# Time-reversal symmetry in the counting of Stark constants

An electric field $\mathbf E$ acts on the fourfold $\Gamma_8$ ground level of an acceptor at a site of symmetry $T_d$. Time reversal leaves one constant in the coupling linear in $\mathbf E$. This section locates the step that uses time reversal, then drops it by means of a static magnetic field $\mathbf B$ and derives the first change of the linear Stark coupling.

Conventions: $\{A,B\}=AB+BA$. The axes $x,y,z$ are the cubic axes, energies are hole energies, and $\mathbf L,\mathbf S,\mathbf J$ are in units of $\hbar$. Irreducible representations carry Koster's labels, so that in $T_d$ the field $\mathbf E$ belongs to $\Gamma_5$ and $\mathbf B$ to $\Gamma_4$.

## Where the assumption enters

Let the symmetry operations $g$ act on the level by unitary matrices $D(g)$ with character $\chi(g)$. Time reversal maps the level onto itself and acts on coefficient columns as $T=U\mathcal K$, where $\mathcal K$ is complex conjugation and $U$ is unitary. From $T^2=t=\pm1$ follows $UU^*=t$, hence $U^{\mathsf T}=tU$. Since $T$ commutes with the spatial operations, $D(g)U=UD(g)^*$.

A Hermitian matrix $X$ on the level transforms as $X\to DXD^\dagger$. The product $Y=XU$ then transforms as
$$
Y\to DXD^\dagger U=D\,Y D^{\mathsf T},
$$
that is, as a member of the product of the level's representation with itself.

Now let $X$ multiply a real field quantity $K$ of time-reversal parity $f$. If the Hamiltonian is invariant when $T$ acts on the level and on $K$ together, then
$$
TXT^{-1}=UX^{*}U^{-1}=fX. \tag{1}
$$
Because $X^*=X^{\mathsf T}$, this gives $UX^{\mathsf T}=fXU$, and
$$
Y^{\mathsf T}=U^{\mathsf T}X^{\mathsf T}=tUX^{\mathsf T}=ft\,Y .
$$
The allowed $Y$ form the symmetrised square for $ft=+1$ and the antisymmetrised square for $ft=-1$. The number of independent real constants is therefore
$$
n=\frac{1}{2|G|}\sum_g \chi_K(g)^*\left[\chi(g)^2+f\,t\,\chi(g^2)\right]. \tag{2}
$$

For $\Gamma_8$ one has $t=-1$. An element of the double group and its barred partner contribute equally to (2), so the sum may run over the 24 unbarred elements.

| | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $\chi(g)$ | 4 | −1 | 0 | 0 | 0 |
| $\chi(g^2)$ | 4 | 1 | −4 | 0 | −4 |
| $T$-even matrices | 6 | 0 | 2 | 0 | 2 |
| $T$-odd matrices | 10 | 1 | −2 | 0 | −2 |
| $\Gamma_5$ | 3 | 0 | −1 | −1 | 1 |

The last two rows of matrices reduce to
$$
T\text{-even}:\ \Gamma_1+\Gamma_3+\Gamma_5,\qquad
T\text{-odd}:\ \Gamma_2+2\Gamma_4+\Gamma_5 .
$$
In $O_h$ the same decomposition holds with even parity throughout, since inversion multiplies the whole level by one sign. The field $\mathbf E$ is odd under inversion, so the linear Stark term vanishes there. In $T_d$ it is allowed: with $K=\mathbf E$ and $f=+1$, equation (2) gives $n=1$.

The assumption is equation (1). It requires that every $T$-odd quantity acting on the level be listed in $K$. If a magnetic field is held fixed and $K$ contains $\mathbf E$ alone, reversing the level without reversing $\mathbf B$ is no symmetry. Equation (1) then fails, and $T$-odd matrices may accompany $\mathbf E$.

The possible terms can still be counted. To first order in $\mathbf B$ the new field quantity is the set of products $E_iB_j$, with $f=-1$ and
$$
\Gamma_5\otimes\Gamma_4=\Gamma_2+\Gamma_3+\Gamma_4+\Gamma_5 .
$$
Comparison with the $T$-odd matrices gives $n=1+0+2+1=4$. This count includes the lowering of the spatial symmetry by $\mathbf B$, because the products are classified under the full group $T_d$.

For $\mathbf E\parallel\mathbf B\parallel z$ the product is $E_zB_z$. The three products $E_xB_x,E_yB_y,E_zB_z$ span $\Gamma_2+\Gamma_3$, and there is no $T$-odd $\Gamma_3$ matrix. One constant remains, multiplying the $\Gamma_2$ matrix
$$
O=\{\{J_x,J_y\},J_z\}.
$$

## A model that fixes the constant

Take an orbital triplet of type $\Gamma_5$, described by $L=1$, together with spin $\tfrac12$. Spin-orbit coupling separates the six states into $\Gamma_8$ ($J=\tfrac32$) and $\Gamma_7$ ($J=\tfrac12$):
$$
H_0=\frac{\Delta}{3}\,(1-2\,\mathbf L\cdot\mathbf S).
$$
This operator is zero on $\Gamma_8$ and $\Delta>0$ on $\Gamma_7$. For parallel fields along $z$ the perturbation is
$$
V=pE\,\{L_x,L_y\}+\mu_BB\,(g_LL_z+g_sS_z). \tag{3}
$$
Here $p=e\ell$ and $\ell=\langle X|z|Y\rangle$ is the dipole length between two triplet orbitals. The sign in (3) follows from the hole energy $-eEz$ and $\{L_x,L_y\}=-(|X\rangle\langle Y|+|Y\rangle\langle X|)$.

Let $P$ project onto $\Gamma_8$ and $Q=1-P$ onto $\Gamma_7$. For a state $\varphi+\eta_Q$ with energy $W$, where $\varphi$ lies in $\Gamma_8$ and $\eta_Q$ in $\Gamma_7$, the $Q$ part of the eigenvalue equation reads
$$
(W-\Delta-QVQ)\,\eta_Q=QV\varphi .
$$
Since $W$ is of first order in $V$, the leading solution is $\eta_Q=-QV\varphi/\Delta$. Substitution into the $P$ part gives, through second order,
$$
H_{\rm eff}=PVP-\frac1\Delta\,PVQVP. \tag{4}
$$

**First order.** Within $J=\tfrac32$,
$$
P\{L_x,L_y\}P=\tfrac13\{J_x,J_y\},\qquad PL_zP=\tfrac23J_z,\qquad PS_zP=\tfrac13J_z,
$$
so that
$$
PVP=\frac{pE}{3}\{J_x,J_y\}+g\,\mu_BB\,J_z,\qquad g=\frac{2g_L+g_s}{3}.
$$
The first term is the single Stark term that (2) permits. The second is the Zeeman term, which does not contain $\mathbf E$.

**Cross term.** Write $g_LL_z+g_sS_z=g_LJ_z+g'S_z$ with $g'=g_s-g_L$. The operator $J_z$ does not connect $\Gamma_8$ to $\Gamma_7$, so $g'S_z$ carries the magnetic coupling between them. The part of (4) linear in both fields is
$$
H_{EB}=-\frac{pE\,g'\mu_BB}{\Delta}\,P\left(\{L_x,L_y\}QS_z+S_zQ\{L_x,L_y\}\right)P .
$$
Label states by $|J,m\rangle$ with the standard Clebsch–Gordan phases. The elements needed for the pair $m=\tfrac32,-\tfrac12$ are
$$
\langle\tfrac32,\tfrac32|\{L_x,L_y\}|\tfrac12,-\tfrac12\rangle=i\sqrt{\tfrac23},\qquad
\langle\tfrac12,-\tfrac12|S_z|\tfrac32,-\tfrac12\rangle=-\tfrac{\sqrt2}{3}.
$$
Their product is $-2i/(3\sqrt3)$. The matrix $O$ has the element $-i\sqrt3$ between the same two $\Gamma_8$ states, so the ratio is $\tfrac29$. Symmetry permits no other matrix, and therefore
$$
H_{EB}=-\frac{2\,p\,g'\mu_B}{9\Delta}\,E_zB_z\,O. \tag{5}
$$
This is the first correction to the linear Stark coupling. It is odd under time reversal of the level alone, as the failure of (1) allows.

## What the correction does

The operator $\{J_x,J_y\}$ changes $m$ by 2. It couples $\tfrac32$ with $-\tfrac12$, and $\tfrac12$ with $-\tfrac32$. Between states $m$ and $m'$ the matrix $O$ equals $(m+m')\{J_x,J_y\}$, and $m+m'$ is $+1$ for the first pair and $-1$ for the second. The coupling linear in $E$ consequently has the magnitudes
$$
\frac{pE}{\sqrt3}\,(1\mp\eta),\qquad \eta=\frac{2(g_s-g_L)\,\mu_BB}{3\Delta}, \tag{6}
$$
with the upper sign for $(\tfrac32,-\tfrac12)$ and the lower for $(\tfrac12,-\tfrac32)$. Time reversal exchanges the two pairs. At $B=0$ it makes their Stark couplings equal, while at $B\neq0$ they differ by the fraction $2\eta$ of their mean.

The level splittings contain a further contribution. Equation (4) also yields terms in $E^2$ and $B^2$, which are $T$-even quantities multiplying $T$-even matrices. They lower the states $m=\pm\tfrac32$ by $2(pE)^2/(3\Delta)$ and the states $m=\pm\tfrac12$ by $2g'^2(\mu_BB)^2/(9\Delta)$. With
$$
\delta=-\frac{2(pE)^2}{3\Delta}+\frac{2g'^2(\mu_BB)^2}{9\Delta},
$$
the splittings $S_+$ of the first pair and $S_-$ of the second obey
$$
S_\pm^2=(2g\mu_BB\pm\delta)^2+\frac{4(pE)^2}{3}(1\mp\eta)^2 .
$$
Subtracting, and using $3g+2g'=3g_s$, one finds through third order in the two fields
$$
S_-^2-S_+^2=\frac{16\,g_s\,\mu_BB\,(pE)^2}{3\Delta}-\frac{16\,g\,g'^2(\mu_BB)^3}{9\Delta}. \tag{7}
$$
The $T$-odd term (5) supplies the share $2g'/(3g_s)$ of the part proportional to $E^2$. The remainder of that part comes from the quadratic Stark shift combined with the Zeeman splitting. Thus (7) cannot be assigned to the new Stark constant alone.

## Size for an acceptor model in silicon

For a model of the boron acceptor in silicon, $\Delta$ is set equal to the valence-band spin-orbit splitting of the host, 0.044 eV (compiled value at 300 K, Ioffe Institute NSM archive). Identifying this band splitting with the separation of the two acceptor levels is an assumption. Further assumed parameters are $g_L=1$, $g_s=2$ and $\ell=0.006$ nm. The fields are $E=10^{6}$ V/m, understood as the field that enters (3), and $B=1$ T.

The uncorrected Stark coupling is
$$
\frac{pE}{\sqrt3}=0.00346\ \text{meV},
$$
and the magnetic energy is $\mu_BB=0.0579$ meV. Both $pE$ and $\mu_BB$ are below one hundredth of $\Delta$.

Equation (6) gives
$$
\eta=8.77 × 10⁻⁴.
$$
Each pair's linear Stark coupling is thus changed by less than one part in a thousand, downward in one pair and upward in the other. The difference between the two couplings is $2\eta\,pE/\sqrt3=6.08 \times 10^{-6}$ meV. The fraction $\eta$ does not depend on $\ell$ or $E$, so the assumed dipole length affects the energy difference but not the relative correction.

Because $\eta$ is linear in $B$, the model reaches $\eta=1/100$ at $B=11.4$ T. In the $E^2$ part of (7), the $T$-odd term accounts for the share 0.333. At the chosen fields, a single Stark constant therefore describes the linear coupling of this model to within the fraction $\eta$, while the $E^2$ part of (7) requires the term that time reversal had excluded.

Diagonalisation of the full six-state model is compared with equation (7), taken with and without the contribution of the $T$-odd term (5). The quantity plotted is $S_-^2-S_+^2$ against $pE/\Delta$, at fixed $\mu_BB/\Delta=0.001$, $g_L=1$ and $g_s=2$. Equation (7) follows the full result over the whole range, whereas without the $T$-odd term the difference rises too slowly with the electric field.

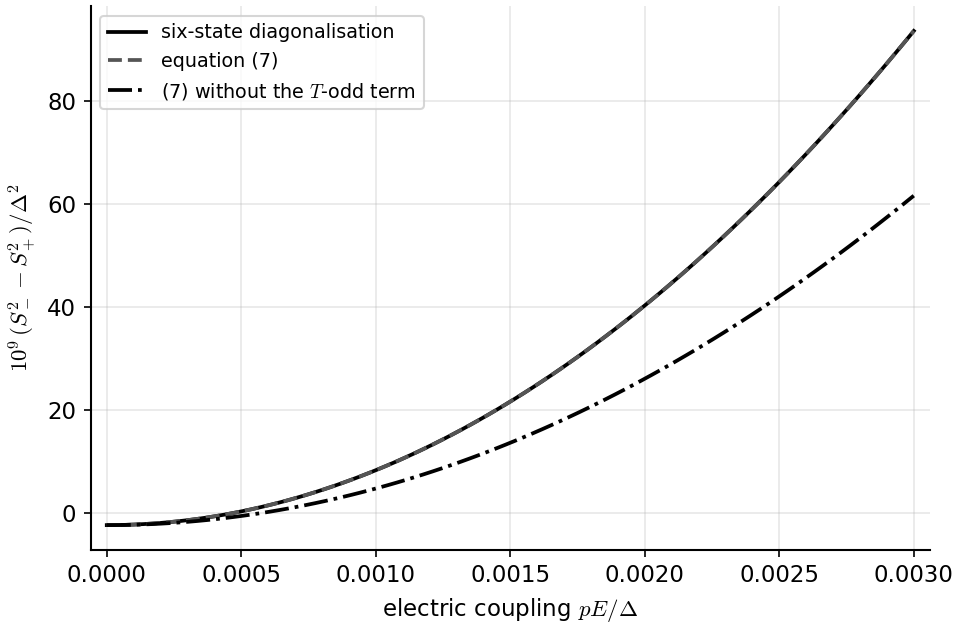

